# Orbital and relaxation energies from total energies: 1s and 2p holes in the free Mg atom

**Lecturer:** Here is a table of Hartree-Fock total energies for a free Mg atom. The values are made for this exercise and rounded to steps of 0.1 eV. A charge $q$, in units of the elementary charge, has been taken out of one core spin-orbital, and the other orbitals have been reoptimised at each $q$. The table lists minus the total energy.

| $q$ | $-E$ in eV, hole in 1s | $-E$ in eV, hole in 2p |
|---|---|---|
| 0 | 5431.8 | 5431.8 |
| 1/4 | 5099.8 | 5416.6 |
| 1/2 | 4770.6 | 5402.0 |
| 1 | 4121.3 | 5374.8 |

Find the orbital energies $\varepsilon_{1s}$ and $\varepsilon_{2p}$ of the neutral atom, the relaxation energies $R_{1s}$ and $R_{2p}$, and the errors that the rounding leaves in them.

**Student:** The table has no orbital energies in it. And what is the energy of an atom with a quarter of an electron missing?

**Lecturer:** It is the value of an energy functional. Take the nonrelativistic Hamiltonian, a finite orbital basis and the closed-shell configuration $1s^2 2s^2 2p^6 3s^2$ with $N=12$. For orthonormal spin-orbitals with occupations $n_k$,

$$E=\sum_k n_k h_k+\tfrac12\sum_{k,l} n_k n_l\,(J_{kl}-K_{kl}).$$

Here $h_k$ is the one-electron energy, and $J_{kl}$ and $K_{kl}$ are the Coulomb and exchange integrals between spin-orbitals. Since $J_{kk}=K_{kk}$, no term contains $n_k^2$, so $E$ is linear in each single occupation.

Now keep the neutral atom's core orbital $\varphi_i$ fixed and give it the occupation $1-q$. Call the other $N-1$ occupied orbitals $C$. They are orthogonal to $\varphi_i$ and have occupation 1. Linearity gives

$$F_i(q,C)=(1-q)\,E_N(C)+q\,E_{N-1}(C).$$

The table holds $E_i(q)=\min_C F_i(q,C)$. In the minimisation, the number of orbitals in $C$ with each $l$, $m_l$ and spin stays as it is in the neutral atom without $\varphi_i$.

**Student:** Why hold $\varphi_i$ fixed? A relaxed ion should be free to relax.

**Lecturer:** Look at the 1s hole at $q=1$. With the orthogonality dropped, $C$ could contain the 1s orbital and leave out 3s instead. That frozen determinant has the same symmetry labels, and its energy is lower because $\varepsilon_{3s}>\varepsilon_{1s}$. The free minimum is therefore no higher than a frozen 3s hole, and it no longer defines a 1s hole.

For the 2p hole at $q=1$, the constraint costs nothing. No orbital in $C$ has the $l$, $m_l$ and spin of the missing one, so orthogonality to $\varphi_i$ holds by symmetry.

**Student:** Then where does Koopmans' theorem come in?

**Lecturer:** Insert the neutral atom's own orbitals, $C=C_0$. The part of $E$ proportional to $n_i$ has the coefficient

$$\varepsilon_i=h_i+\sum_{l\ne i}(J_{il}-K_{il}),$$

with the sum over the other occupied spin-orbitals. Lowering $n_i$ by $q$ thus gives

$$F_i(q,C_0)=E(0)-q\,\varepsilon_i .$$

At $q=1$ this is Koopmans' theorem: the frozen-orbital binding energy is $-\varepsilon_i$.

**Student:** And the sign of the relaxation energy? A core-hole ion is an excited state. I can't simply say that its energy is a minimum.

**Lecturer:** You can say it for the set of determinants we have defined. The premise for the neutral atom is that $C_0$ minimises $E_N(C)$, so that $E_i(0)=E(0)$. The frozen set $C_0$ also belongs to the sets searched at every other $q$. A minimum can't lie above a member of its own set. With $D_i(q)=E_i(q)-E(0)$,

$$D_i(q)\le -q\,\varepsilon_i .$$

The $\Delta$SCF binding energy is $D_i(1)$, the difference of two separately minimised energies. Define $R_i$ by

$$D_i(1)=-\varepsilon_i-R_i .$$

The inequality at $q=1$ then says $R_i\ge 0$. The Koopmans value bounds the $\Delta$SCF value from above.

**Student:** But I still don't know $\varepsilon_i$, so I can't subtract anything.

**Lecturer:** Use the inequality at a fractional $q$. It says $-\varepsilon_i\ge D_i(q)/q$, hence

$$R_i\ge \frac{D_i(q)}{q}-D_i(1).$$

At $q=1/4$ the data give a lower bound of 17.5 eV for 1s and 3.8 eV for 2p.

**Student:** From rounded numbers, multiplied by 4.

**Lecturer:** Then follow the rounding. In terms of the table entries, the bound is $4E(1/4)-E(1)-3E(0)$. Each entry is off by at most $w/2$, where $w$ is the rounding step. The largest possible error is $(4+1+3)\,w/2=4w$, or 0.4 eV. Both bounds exceed it, so the data show $R_i>0$ for both levels without any assumed shape of $D_i(q)$.

**Student:** A lower bound isn't a value.

**Lecturer:** For a value we need a model of how the orbitals respond. Let $x$ measure the displacement of $C$ from $C_0$ along one direction. At $q=0$ there is no term linear in $x$, because $C_0$ is stationary. To second order in $q$ and $x$ together,

$$F_i=E(0)-q\,\varepsilon_i-g\,q\,x+\tfrac12 k x^2,\qquad k>0.$$

The minimum lies at $x=gq/k$ and lowers the energy by $g^2q^2/(2k)$. So the model is

$$D_i(q)=A_i\,q-R_i\,q^2,\qquad A_i=-\varepsilon_i,\quad R_i=\frac{g^2}{2k}.$$

**Student:** Two unknowns for each level, so I take the rows at $1/2$ and $1$:

$$D_i(1/2)=\tfrac12A_i-\tfrac14R_i,\qquad D_i(1)=A_i-R_i .$$

Four times the first minus the second leaves $A_i$, and subtracting $D_i(1)$ from that leaves $R_i$:

$$A_i=4D_i(1/2)-D_i(1),\qquad R_i=4D_i(1/2)-2D_i(1).$$

**Lecturer:** Put in the numbers.

| Quantity in eV | 1s | 2p |
|---|---|---|
| $D_i(1/2)$ | 661.2 | 29.8 |
| $D_i(1)$, the $\Delta$SCF value | 1310.5 | 57.0 |
| $A_i=-\varepsilon_i$, the Koopmans value | 1334.3 | 62.2 |
| $R_i$ | 23.8 | 5.2 |

**Student:** The errors can't be those of two independent differences. Both contain $E(0)$.

**Lecturer:** Right, so go back to the table entries before propagating anything:

$$A_i=4E_i(1/2)-E_i(1)-3E(0),$$
$$R_i=4E_i(1/2)-2E_i(1)-2E(0).$$

The absolute coefficients add up to 8 in both lines. The largest rounding error is again $4w$, or 0.4 eV, in either parameter.

For a standard deviation, assume that the rounding errors are independent and uniformly distributed over one step. Each entry then has the standard deviation $u=w/\sqrt{12}$. Adding squares of coefficients gives

$$\sigma_A=\sqrt{26}\,u,\qquad \sigma_R=\sqrt{24}\,u,\qquad \mathrm{cov}(A_i,R_i)=24\,u^2 .$$

These are 0.15 eV for $A_i$ and 0.14 eV for $R_i$.

**Student:** So the $\Delta$SCF value, being $A_i-R_i$, inherits both errors?

**Lecturer:** It would if they were independent. With the covariance, the variance of the difference is $(26+24-2\cdot24)\,u^2=2u^2$. That is what $E_i(1)-E(0)$ gives directly, with a standard deviation of 0.041 eV. The errors of $A_i$ and $R_i$ largely cancel in it.

**Student:** The orbital energy is the slope at $q=0$. Wouldn't the row at $1/4$ be a better partner for the row at $1$?

**Lecturer:** Work it out for a general $q$ between 0 and 1. The model gives

$$R_i=\frac{D_i(q)-q\,D_i(1)}{q(1-q)} .$$

The coefficients of $E_i(q)$, $E_i(1)$ and $E(0)$ are $1/[q(1-q)]$, $-1/(1-q)$ and $-1/q$. With $s=q(1-q)$, their squares add up to

$$\frac{\sigma_R^2}{u^2}=\frac{1+q^2+(1-q)^2}{q^2(1-q)^2}=\frac{2(1-s)}{s^2}.$$

This falls as $s$ grows, and $s$ is largest at $q=1/2$. Under the quadratic model, the half-filled orbital is the best partner. At $q=1/4$ the standard deviation of $R_i$ would be 1.39 times as large.

**Student:** Then let me use the spare row to attack the model. It predicts

$$D_i(1/4)=\tfrac34D_i(1/2)-\tfrac18D_i(1).$$

The table minus the prediction is -0.09 eV for 1s and -0.03 eV for 2p.

**Lecturer:** In the table entries, this residual has the coefficients $1$, $-\tfrac34$, $\tfrac18$ and $-\tfrac38$. Rounding alone can produce up to $\tfrac98w$, or 0.11 eV. Both residuals are inside that limit, so the data don't contradict the quadratic model.

**Student:** Not contradicting it isn't the same as confirming it. Suppose there is a cubic term.

**Lecturer:** Then add $c_i q^3$ to $D_i(q)$ and use all three rows. The relaxation energy is still the slope at $q=0$ minus $D_i(1)$. Eliminating the quadratic and cubic coefficients gives

$$R_i^{(3)}=\tfrac{32}{3}D_i(1/4)-4D_i(1/2)-\tfrac23D_i(1).$$

The coefficient of $E(0)$ is $-6$. The largest rounding error is therefore

$$\left(\tfrac{32}{3}+4+\tfrac23+6\right)\frac w2=\tfrac{32}{3}\,w .$$

The results are 22.9 eV for 1s and 4.9 eV for 2p, each with a largest rounding error of 1.1 eV.

Taking the slope at $q=0$ minus $D_i(1)$ means extending $D_i(q)/q-D_i(1)$ from the table's charges down to $q=0$, and the figure plots this difference for both holes, with the table values as points. The quadratic model and the fit with a cubic term stay close together between $q=1/2$ and $q=1$ and separate towards $q=0$, where they end at $R_i$ and $R_i^{(3)}$. For 1s these end points are 23.8 eV and 22.9 eV.

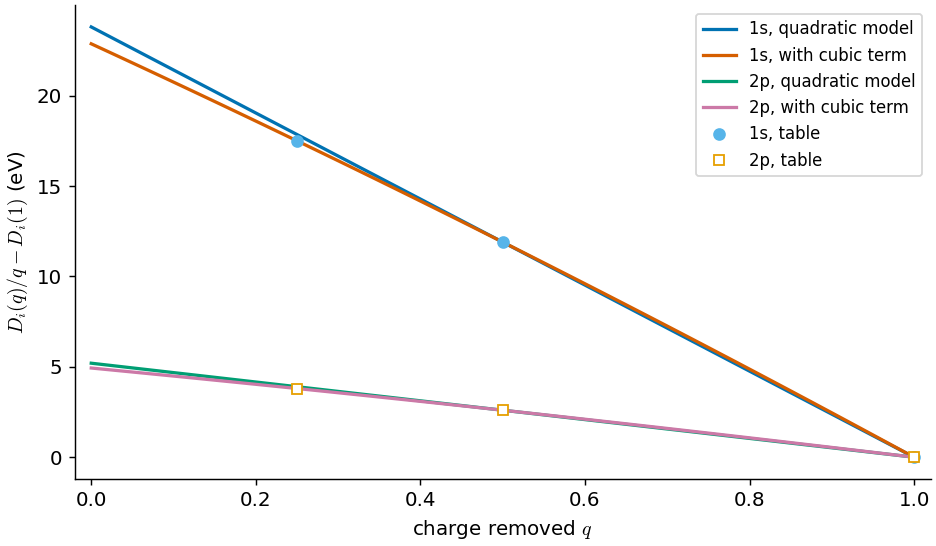

**Student:** So allowing one more term widens the error limit from $4w$ to $\tfrac{32}{3}w$, although the table is the same.

**Lecturer:** Yes, and the answer has to carry its model with it. With the quadratic model, $\varepsilon_{1s}$ is −1334.3 eV and $\varepsilon_{2p}$ is −62.2 eV. The relaxation energies are 23.8 eV and 5.2 eV. All four have a largest rounding error of 0.4 eV.

With a cubic term allowed, the relaxation energies are the two values of $R_i^{(3)}$ with their wider limit. Both still exceed that limit, so they stay positive. The sign itself needs neither fit: it follows from the frozen orbitals being one of the choices open to the relaxed ion.